# In-plane isotropy of piezoresistance on (111) wafers

## Premises and conventions

- The crystal is cubic with point group $m\bar 3m$. Indices $i,j,k,q=1,2,3$ refer to the cube axes. Repeated indices imply no sum.
- The stress $\sigma_{ij}$ is symmetric, and tension is positive. Strains are small.
- The temperature is uniform and fixed, there is no magnetic field, and conduction is ohmic with a symmetric resistivity tensor.
- Resistivity, strain and resistance are taken to first order in the stress.

The relative change $\eta_{ij}$ of the resistivity defines the piezoresistance tensor:

$$\rho_{ij}=\rho_0(\delta_{ij}+\eta_{ij}),\qquad \eta_{ij}=\sum_{k,q}\pi_{ijkq}\,\sigma_{kq}.$$

It is symmetric in $i,j$ and in $k,q$. The two-index coefficients are $\pi_{11}=\pi_{1111}$, $\pi_{12}=\pi_{1122}$ and $\pi_{44}=2\pi_{2323}$.

A gauge carries a right-handed orthonormal frame: $\mathbf l$ along the current, $\mathbf t$ across the current in the wafer plane, $\mathbf n$ along the wafer normal. Components in this frame have letter subscripts, as in $\sigma_{lt}=\mathbf l\cdot\sigma\,\mathbf t$. *Plane stress* means $\sigma_{nn}=\sigma_{ln}=\sigma_{tn}=0$.

## Problem 1. The cubic law

Show that $\pi_{11}$, $\pi_{12}$ and $\pi_{44}$ fix the response to any stress. Split the response into an isotropic part and a remainder.

**Solution.** The point group contains the three mirrors $x_i\to-x_i$ and all permutations of the cube axes. A mirror multiplies a tensor component by $-1$ once for each index equal to $i$. A component therefore vanishes if some index value occurs an odd number of times.

For a second-rank tensor this leaves the diagonal elements, and the permutations make them equal. The unstressed resistivity is thus a scalar $\rho_0$.

For the fourth-rank tensor three families remain: $\pi_{iiii}$, $\pi_{iijj}$ and $\pi_{ijij}=\pi_{ijji}$, with $i\ne j$. The permutations make the members of each family equal. Hence

$$\eta_{11}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad \eta_{23}=\pi_{44}\sigma_{23},$$

and cyclically. The factor 2 in the definition of $\pi_{44}$ collects the terms in $\sigma_{23}$ and $\sigma_{32}$. Adding and subtracting $(\pi_{12}+\pi_{44})\sigma_{ii}$ in the diagonal elements gives a single formula:

$$\eta_{ij}=\pi_{12}\,\delta_{ij}\operatorname{tr}\sigma+\pi_{44}\,\sigma_{ij}+\pi_A\,\delta_{ij}\,\sigma_{ii},\qquad \pi_A=\pi_{11}-\pi_{12}-\pi_{44}. \tag{1}$$

The first two terms have the same form in every orthonormal frame. All dependence on orientation sits in the third, which is proportional to the anisotropy $\pi_A$.

## Problem 2. A gauge of arbitrary orientation

A long, thin bar under uniform stress carries a uniform current density $J\mathbf l$. Find the coefficient with which each stress component of the gauge frame enters the resistivity along the bar.

**Solution.** The electric field along the bar is $J\,\mathbf l\cdot\rho\,\mathbf l=\rho_0J(1+\eta_{ll})$. Contract (1) twice with $\mathbf l$:

$$\eta_{ll}=\pi_{12}(\sigma_{ll}+\sigma_{tt}+\sigma_{nn})+\pi_{44}\sigma_{ll}+\pi_A\sum_i l_i^2\,\sigma_{ii}.$$

The normal stresses along the cube axes are

$$\sigma_{ii}=l_i^2\sigma_{ll}+t_i^2\sigma_{tt}+n_i^2\sigma_{nn}+2l_it_i\sigma_{lt}+2l_in_i\sigma_{ln}+2t_in_i\sigma_{tn}. \tag{2}$$

Insert and collect terms:

$$\eta_{ll}=\pi_L\sigma_{ll}+\pi_T\sigma_{tt}+\pi_N\sigma_{nn}+2\pi_A\sum_i\left(l_i^3t_i\,\sigma_{lt}+l_i^3n_i\,\sigma_{ln}+l_i^2t_in_i\,\sigma_{tn}\right). \tag{3}$$

The longitudinal, in-plane transverse and normal coefficients are

$$\pi_L=\pi_{12}+\pi_{44}+\pi_A\sum_i l_i^4,\qquad \pi_T=\pi_{12}+\pi_A\sum_i l_i^2t_i^2,\qquad \pi_N=\pi_{12}+\pi_A\sum_i l_i^2n_i^2. \tag{4}$$

The orientation enters through six sums, each of fourth degree in the direction cosines.

## Problem 3. Direction sums in the (111) plane

Take $\mathbf n=(1,1,1)/\sqrt3$ and measure the angle $\varphi$ of the current from $[1\bar10]$ towards $[11\bar2]$:

$$\mathbf l=\frac{\cos\varphi}{\sqrt2}\,(1,-1,0)+\frac{\sin\varphi}{\sqrt6}\,(1,1,-2),\qquad \mathbf t=\frac{d\mathbf l}{d\varphi}. \tag{5}$$

Evaluate the three sums in (4), and also $\sum_i l_i^3t_i$ and $\sum_i l_it_i^3$.

**Solution.** A unit vector in the plane obeys

$$l_1+l_2+l_3=0,\qquad l_1^2+l_2^2+l_3^2=1.$$

Squaring the first relation and using the second gives $l_1l_2+l_2l_3+l_3l_1=-\tfrac12$. Square again:

$$l_1^2l_2^2+l_2^2l_3^2+l_3^2l_1^2+2l_1l_2l_3\,(l_1+l_2+l_3)=\tfrac14.$$

The last term on the left vanishes. The square of the normalisation then gives $\sum_i l_i^4=1-2\cdot\tfrac14=\tfrac12$. The argument holds for any unit vector in the plane, so $\sum_i t_i^4=\tfrac12$ as well.

The matrix with rows $\mathbf l,\mathbf t,\mathbf n$ is orthogonal, so its columns are unit vectors: $l_i^2+t_i^2+n_i^2=1$. With $n_i^2=\tfrac13$ this reads $t_i^2=\tfrac23-l_i^2$. Hence $\sum_i l_i^2t_i^2=\tfrac23-\tfrac12=\tfrac16$. Also $\sum_i l_i^2n_i^2=\tfrac13\sum_i l_i^2=\tfrac13$.

Finally, differentiate the two constant sums of fourth powers with respect to $\varphi$, using $d\mathbf l/d\varphi=\mathbf t$ and $d\mathbf t/d\varphi=-\mathbf l$. Both derivatives vanish. For every $\varphi$, therefore,

$$\sum_i l_i^4=\frac12,\qquad \sum_i l_i^2t_i^2=\frac16,\qquad \sum_i l_i^2n_i^2=\frac13,\qquad \sum_i l_i^3t_i=\sum_i l_it_i^3=0. \tag{6}$$

## Problem 4. In-plane isotropy

(a) Find $\pi_L$, $\pi_T$ and $\pi_N$ on a (111) wafer.

(b) Show that under plane stress the in-plane part of $\eta$ follows an isotropic law.

(c) Find the response of a gauge at an angle $\beta$ to a principal axis of the stress.

**Solution.** (a) Insert (6) in (4): $\pi_L=\pi_{12}+\pi_{44}+\pi_A/2$, $\pi_T=\pi_{12}+\pi_A/6$ and $\pi_N=\pi_{12}+\pi_A/3$. Written out,

$$\boxed{\;\pi_L=\frac{\pi_{11}+\pi_{12}+\pi_{44}}{2},\qquad \pi_T=\frac{\pi_{11}+5\pi_{12}-\pi_{44}}{6}\;} \tag{7}$$

and $\pi_N=(\pi_{11}+2\pi_{12}-\pi_{44})/3$. None of the three depends on $\varphi$, whatever the value of $\pi_A$. The two directions perpendicular to the current are inequivalent for $\pi_A\neq0$, since $\pi_N-\pi_T=\pi_A/6$.

(b) By (6) the term in $\sigma_{lt}$ drops out of (3). Under plane stress,

$$\eta_{ll}=\pi_L\sigma_{ll}+\pi_T\sigma_{tt},\qquad \eta_{tt}=\pi_L\sigma_{tt}+\pi_T\sigma_{ll},$$

where the second relation is the first for a gauge turned by a right angle. For the off-diagonal element, contract (1) with $\mathbf l$ and $\mathbf t$, then use (2) and (6):

$$\eta_{lt}=\pi_{44}\sigma_{lt}+\pi_A\sum_i l_it_i\,\sigma_{ii}=\left(\pi_{44}+\frac{\pi_A}{3}\right)\sigma_{lt}=(\pi_L-\pi_T)\,\sigma_{lt}.$$

With $\mu,\lambda\in\{l,t\}$ the three relations combine into

$$\eta_{\mu\lambda}=\pi_T\,\delta_{\mu\lambda}\operatorname{tr}\sigma+(\pi_L-\pi_T)\,\sigma_{\mu\lambda}. \tag{8}$$

No crystal direction appears in (8), so the law is isotropic in the plane. Its two constants can be taken as

$$\pi_L+\pi_T=\frac{2\pi_{11}+4\pi_{12}+\pi_{44}}{3},\qquad \pi_L-\pi_T=\frac{\pi_{11}-\pi_{12}+2\pi_{44}}{3}. \tag{9}$$

(c) Let the principal stresses be $\sigma_I$ and $\sigma_{II}$, with $\beta$ measured from the axis of $\sigma_I$. Then $\sigma_{ll}=\sigma_I\cos^2\beta+\sigma_{II}\sin^2\beta$ and $\sigma_{tt}=\sigma_I+\sigma_{II}-\sigma_{ll}$, so

$$\eta_{ll}=\tfrac12(\pi_L+\pi_T)(\sigma_I+\sigma_{II})+\tfrac12(\pi_L-\pi_T)(\sigma_I-\sigma_{II})\cos2\beta. \tag{10}$$

The response depends on the angle between gauge and stress axes. Turning gauge and stress together relative to the crystal, about $\mathbf n$, leaves it unchanged.

## Problem 5. The role of the two premises

(a) Keep the (111) plane and admit the shear stresses $\sigma_{ln}$ and $\sigma_{tn}$. Find their coefficients.

(b) Keep plane stress and take a (001) wafer. Find $\pi_L$ and $\pi_T$.

**Solution.** (a) Since $l_1+l_2+l_3=0$, we have $\sum_i l_i^3=3l_1l_2l_3$. From (5), $l_1l_2=\tfrac16\sin^2\varphi-\tfrac12\cos^2\varphi$ and $l_3=-2\sin\varphi/\sqrt6$. Hence

$$\sum_i l_i^3=\frac{\sin3\varphi}{\sqrt6},\qquad \sum_i l_i^2t_i=\frac{\cos3\varphi}{\sqrt6},$$

the second sum by differentiation of the first. With $n_i=1/\sqrt3$, equation (3) becomes

$$\eta_{ll}=\pi_L\sigma_{ll}+\pi_T\sigma_{tt}+\pi_N\sigma_{nn}+\frac{\sqrt2}{3}\,\pi_A\left(\sigma_{ln}\sin3\varphi+\sigma_{tn}\cos3\varphi\right). \tag{11}$$

The coefficients of the out-of-plane shears depend on $\varphi$, with the threefold symmetry of the [111] axis. At a traction-free surface $\sigma\,\mathbf n=0$, so the stress there is plane and (8) applies.

(b) Let $\psi$ be the angle of the current from [100]. Then $\mathbf l=(\cos\psi,\sin\psi,0)$ and $\mathbf t=(-\sin\psi,\cos\psi,0)$, and (4) gives

$$\pi_L^{(001)}=\pi_{11}-\tfrac12\pi_A\sin^22\psi,\qquad \pi_T^{(001)}=\pi_{12}+\tfrac12\pi_A\sin^22\psi. \tag{12}$$

Their difference runs from $\pi_{11}-\pi_{12}$ along [100] to $\pi_{44}$ along [110]. By (9), the constant difference on (111) is the mean of these two extremes with weights $\tfrac13$ and $\tfrac23$.

## Problem 6. Elasticity of the (111) plane

Show that Hooke's law under plane stress is also isotropic in the (111) plane. Express Young's modulus $E$ and Poisson's ratio $\nu$ of that plane through the cubic constants.

**Solution.** The compliance tensor has the symmetries used in Problem 1. With the tensor strain $\varepsilon_{ij}$ and the convention $S_{44}=4S_{2323}$,

$$\varepsilon_{11}=S_{11}\sigma_{11}+S_{12}(\sigma_{22}+\sigma_{33}),\qquad \varepsilon_{23}=\tfrac12S_{44}\,\sigma_{23}.$$

Hydrostatic stress gives $S_{11}+2S_{12}=1/(C_{11}+2C_{12})$, where the $C$ are the stiffness constants. A traceless diagonal stress gives $S_{11}-S_{12}=1/(C_{11}-C_{12})$, and a shear gives $S_{44}=1/C_{44}$. Thus

$$S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

Problems 1 to 4 carry over under the replacements $\eta\to\varepsilon$ and $(\pi_{11},\pi_{12},\pi_{44})\to(S_{11},S_{12},S_{44}/2)$:

$$S_L=\frac{S_{11}+S_{12}+S_{44}/2}{2},\qquad S_T=\frac{S_{11}+5S_{12}-S_{44}/2}{6},\qquad S_N=\frac{S_{11}+2S_{12}-S_{44}/2}{3}. \tag{13}$$

The counterpart of (8) is the isotropic plane-stress law

$$\varepsilon_{\mu\lambda}=\frac{(1+\nu)\,\sigma_{\mu\lambda}-\nu\,\delta_{\mu\lambda}\operatorname{tr}\sigma}{E},\qquad E=\frac1{S_L},\qquad \nu=-\frac{S_T}{S_L}. \tag{14}$$

For the thickness strain, contract the counterpart of (1) twice with $\mathbf n$. Since $n_i^2=\tfrac13$, the sum $\sum_i n_i^2\sigma_{ii}$ equals $\tfrac13\operatorname{tr}\sigma$. Under plane stress this leaves $\varepsilon_{nn}=S_N(\sigma_{ll}+\sigma_{tt})$.

## Problem 7. From resistivity to resistance

The gauge is a thin, electrically isolated strip of the crystal in a traction-free (111) surface. It shares the elastic constants of the wafer. Write its resistance as $R=R_0(1+g)$ and find $g$, including the change of shape.

**Solution.** A bar of length $\ell$ and volume $\Omega$ has $R=\rho_{ll}\,\ell^2/\Omega$. The relative changes of $\ell$ and $\Omega$ are $\varepsilon_{ll}$ and $\operatorname{tr}\varepsilon$. Shear can also turn the bar relative to the lattice by an angle of first order. Because $\rho_0$ is a scalar, this turn enters $\rho_{ll}$ at second order. To first order,

$$g=\eta_{ll}+2\varepsilon_{ll}-\operatorname{tr}\varepsilon=\eta_{ll}+\varepsilon_{ll}-\varepsilon_{tt}-\varepsilon_{nn}.$$

Insert (8) and the strains of Problem 6:

$$g=K_L\sigma_{ll}+K_T\sigma_{tt},\qquad K_L=\pi_L+S_L-S_T-S_N,\qquad K_T=\pi_T-S_L+S_T-S_N. \tag{15}$$

Both coefficients are independent of $\varphi$, so the change of shape preserves the isotropy. Their sum and difference are

$$K_+=K_L+K_T=\pi_L+\pi_T-2S_N,\qquad K_-=K_L-K_T=\pi_L-\pi_T+\frac{2(1+\nu)}{E}. \tag{16}$$

Equation (10) holds for $g$ with $K_\pm$ in place of $\pi_L\pm\pi_T$.

## Problem 8. Stress in a circular (111) diaphragm

A diaphragm of radius $a$ and thickness $h$ is clamped at its rim and free of prestress. The coordinate $z$ runs along $\mathbf n$ from the midplane. A uniform pressure $p$ acts on the face $z=-h/2$. The face $z=+h/2$ is traction-free and carries the gauges.

Use the linear Kirchhoff model: the deflection $w$ is positive along $\mathbf n$, the in-plane displacement is $-z\nabla w$, and each layer is in plane stress. Find $w$ and the stresses in the gauge face.

**Solution.** Because (14) is isotropic, the Kirchhoff equation takes its isotropic form,

$$D\,\nabla^4w=p,\qquad D=\frac{Eh^3}{12(1-\nu^2)}.$$

Equation, load and boundary are invariant under rotation about the centre, so $w$ is a function of the radius $r$. The solutions with finite curvature at the centre are $w=pr^4/(64D)+c_1r^2+c_2$. The clamping conditions $w(a)=w'(a)=0$ fix both constants:

$$w=w_0(1-u^2)^2,\qquad w_0=\frac{pa^4}{64D},\qquad u=\frac ra. \tag{17}$$

The radial and tangential strains are $\varepsilon_r=-zw''$ and $\varepsilon_\theta=-zw'/r$, and the in-plane shear between these directions vanishes. They are therefore the principal directions of the stress. Inverting (14) at $z=h/2$ gives

$$\sigma_r=-\frac{6D}{h^2}\left(w''+\nu\,\frac{w'}{r}\right),\qquad \sigma_\theta=-\frac{6D}{h^2}\left(\frac{w'}{r}+\nu\,w''\right).$$

From (17), $w'/r=-pa^2(1-u^2)/(16D)$ and $w''=-pa^2(1-3u^2)/(16D)$. Hence

$$\sigma_r=\sigma_0\left[1+\nu-(3+\nu)u^2\right],\qquad \sigma_\theta=\sigma_0\left[1+\nu-(1+3\nu)u^2\right],\qquad \sigma_0=\frac{3pa^2}{8h^2}. \tag{18}$$

The combinations needed in (10) are

$$\sigma_r+\sigma_\theta=2\sigma_0(1+\nu)(1-2u^2),\qquad \sigma_r-\sigma_\theta=-2\sigma_0(1-\nu)u^2. \tag{19}$$

The sum vanishes at $u=1/\sqrt2$. The magnitude of the difference grows from zero at the centre to its maximum at the rim.

## Problem 9. Radial and tangential gauges in a bridge

The gauges are narrow strips of uniform cross-section, and each element of length obeys (15).

(a) Find $g$ for radial and tangential elements.

(b) A radial gauge runs from $u_1$ to $u_2$. A tangential gauge is a circular arc. Find the arc radius at which both sample the same value of $u^2$.

(c) Two such radial and two such tangential gauges, all with the same $R_0$, form two voltage dividers across a supply $V_s$. In the first divider the tangential gauge is on the grounded side, and in the second the radial one. Find the unloaded output $V$, the first midpoint voltage minus the second.

**Solution.** (a) A radial element has $g_r=K_L\sigma_r+K_T\sigma_\theta$, and a tangential one has $g_\theta=K_L\sigma_\theta+K_T\sigma_r$. With (19),

$$g_r=B(1-2u^2)-Au^2,\qquad g_\theta=B(1-2u^2)+Au^2, \tag{20}$$

where

$$A=\sigma_0(1-\nu)K_-,\qquad B=\sigma_0(1+\nu)K_+.$$

The azimuth of the element does not appear.

(b) The elements are in series, so the $g$ of a gauge is the average over its length. Along an arc the current turns relative to the crystal, but $K_L$, $K_T$ and $u$ stay constant. An arc of any length thus has the $g_\theta$ of a single element.

Along a radius $g_r$ is linear in $u^2$. The radial gauge therefore acts like one element at $u_g$, with

$$u_g^2=\frac{1}{u_2-u_1}\int_{u_1}^{u_2}u^2\,du=\frac{u_1^2+u_1u_2+u_2^2}{3}. \tag{21}$$

The matching arc has the radius $r_g=au_g$.

(c) The midpoint voltages are $V_sR_\theta/(R_r+R_\theta)$ and $V_sR_r/(R_r+R_\theta)$. Their difference gives

$$\frac{V}{V_s}=\frac{g_\theta-g_r}{2+g_r+g_\theta}=\frac{Au_g^2}{1+B(1-2u_g^2)}. \tag{22}$$

Both $A$ and $B$ are proportional to $p$. The sensitivity at zero pressure is

$$s=\left.\frac{dV}{dp}\right|_{p=0}=\frac{3V_s}{8}\left(\frac{r_g}{h}\right)^2(1-\nu)\left[\frac{\pi_{11}-\pi_{12}+2\pi_{44}}{3}+\frac{2(1+\nu)}{E}\right]. \tag{23}$$

Equations (22) and (23) hold for any azimuths of the four gauges. Rotating the whole gauge pattern about the centre of the diaphragm leaves the output unchanged.

In the linear Kirchhoff model of Problem 8, with gauges that are linear in stress, the numerator of (22) is proportional to $p$. The denominator equals 1 at $u_g=1/\sqrt2$, where $g_r=-g_\theta$, so in this model the output there, $V=V_sA/2$, is proportional to $p$.

## Problem 10. A (111) silicon pressure diaphragm

A silicon diaphragm has $a$ = 500 µm and $h$ = 20 µm. It is loaded by $p$ = 100 kPa, and the bridge supply is $V_s$ = 3 V. The radial gauges run from $r$ = 400 µm to 480 µm, and the tangential gauges are matching arcs.

For silicon use the compiled values $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018, temperature not stated).

The gauges are a model doped layer with the assumed coefficients $\pi_{11}$ = 0.06 GPa⁻¹, $\pi_{12}$ = −0.01 GPa⁻¹ and $\pi_{44}$ = 1.4 GPa⁻¹. All resistance changes and voltages below belong to this model.

Find (a) the elastic constants of the plane and the deflection, (b) the gauge coefficients, (c) the stresses and resistance changes along a radius, and (d) the bridge output, compared with that for $u_g=1/\sqrt2$.

**Solution.** (a) Equation (13) gives $S_L$ = 0.00592 GPa⁻¹, $S_T$ = −0.00155 GPa⁻¹ and $S_N$ = −9.61 × 10⁻⁴ GPa⁻¹. By (14), $E$ = 169 GPa and $\nu$ = 0.262 in every direction of the plane.

The flexural rigidity is $D$ = 1.21 × 10⁻⁴ N m. By (17) the centre deflects by $w_0$ = 0.807 µm, which is 4.0 % of the thickness. The stress scale in (18) is $\sigma_0$ = 23.4 MPa.

(b) Equation (7) gives $\pi_L$ = 0.725 GPa⁻¹ and $\pi_T$ = −0.232 GPa⁻¹. Their difference is 0.957 GPa⁻¹ at every azimuth. On a (001) wafer, by (12), the same model layer would have a difference between 0.070 and 1.4 GPa⁻¹, depending on direction.

The coefficients $\pi_L$ and $\pi_T$ stay constant as the current turns in the (111) plane, while on (001) they nearly vanish along [100] and reach their largest magnitudes along [110]. The curves follow from (4) and (12) for the same model layer, with $\pi_{11}$ = 0.06 GPa⁻¹, $\pi_{12}$ = −0.01 GPa⁻¹ and $\pi_{44}$ = 1.4 GPa⁻¹; the angle $\varphi$ is measured from $[1\bar10]$ and $\psi$ from [100]. At every azimuth, $\pi_L$ on (111) equals the maximum of $\pi_L$ on (001).

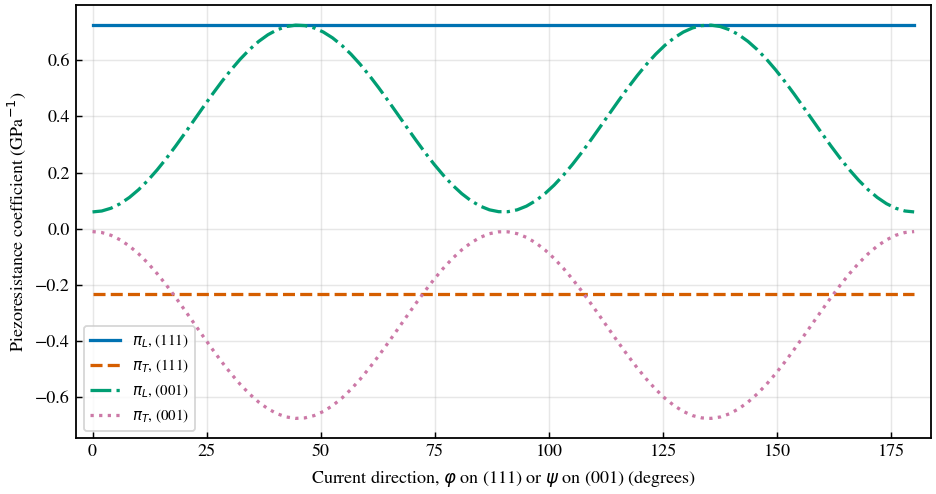

With the change of shape included, (15) and (16) give $K_L$ = 0.733 GPa⁻¹, $K_T$ = −0.238 GPa⁻¹, $K_+$ = 0.495 GPa⁻¹ and $K_-$ = 0.972 GPa⁻¹. The change of shape supplies 1.5 % of $K_-$, and hence the same share of the sensitivity.

(c) The amplitudes in (20) are $A$ = 1.68 % and $B$ = 1.46 %. Equation (21) gives $u_g$ = 0.881, so the arcs lie at $r_g$ = 441 µm. Equations (18) and (20) then give:

| Position | $\sigma_r$ (MPa) | $\sigma_\theta$ (MPa) | $g_r$ (%) | $g_\theta$ (%) |
|---|---|---|---|---|
| centre, $u=0$ | 29.6 | 29.6 | 1.46 | 1.46 |
| $u=1/\sqrt2$ | −8.65 | 8.65 | −0.840 | 0.840 |
| gauges, $u=u_g$ | −29.8 | −2.93 | −2.12 | 0.495 |
| rim, $u=1$ | −46.9 | −12.3 | −3.15 | 0.215 |

At $u_g$ both stresses are compressive, and the radial resistance falls. The tangential resistance rises, because $K_T$ is negative and the transverse term $K_T\sigma_r$ outweighs the longitudinal term $K_L\sigma_\theta$.

(d) Equation (23) gives $s$ = 0.391 mV/kPa, so the linear estimate is $sp$ = 39.1 mV. The full bridge formula (22) gives $V$ = 39.5 mV. The denominator of (22) raises the output by 0.82 % above the linear estimate.

Moving the gauges to $u_g=1/\sqrt2$, that is to $r_g$ = 354 µm, removes this deviation. The output is then $V=V_sA/2$ = 25.2 mV, and the sensitivity is 64.4 % of its former value. Both outputs are independent of the orientation of the gauge pattern in the (111) plane.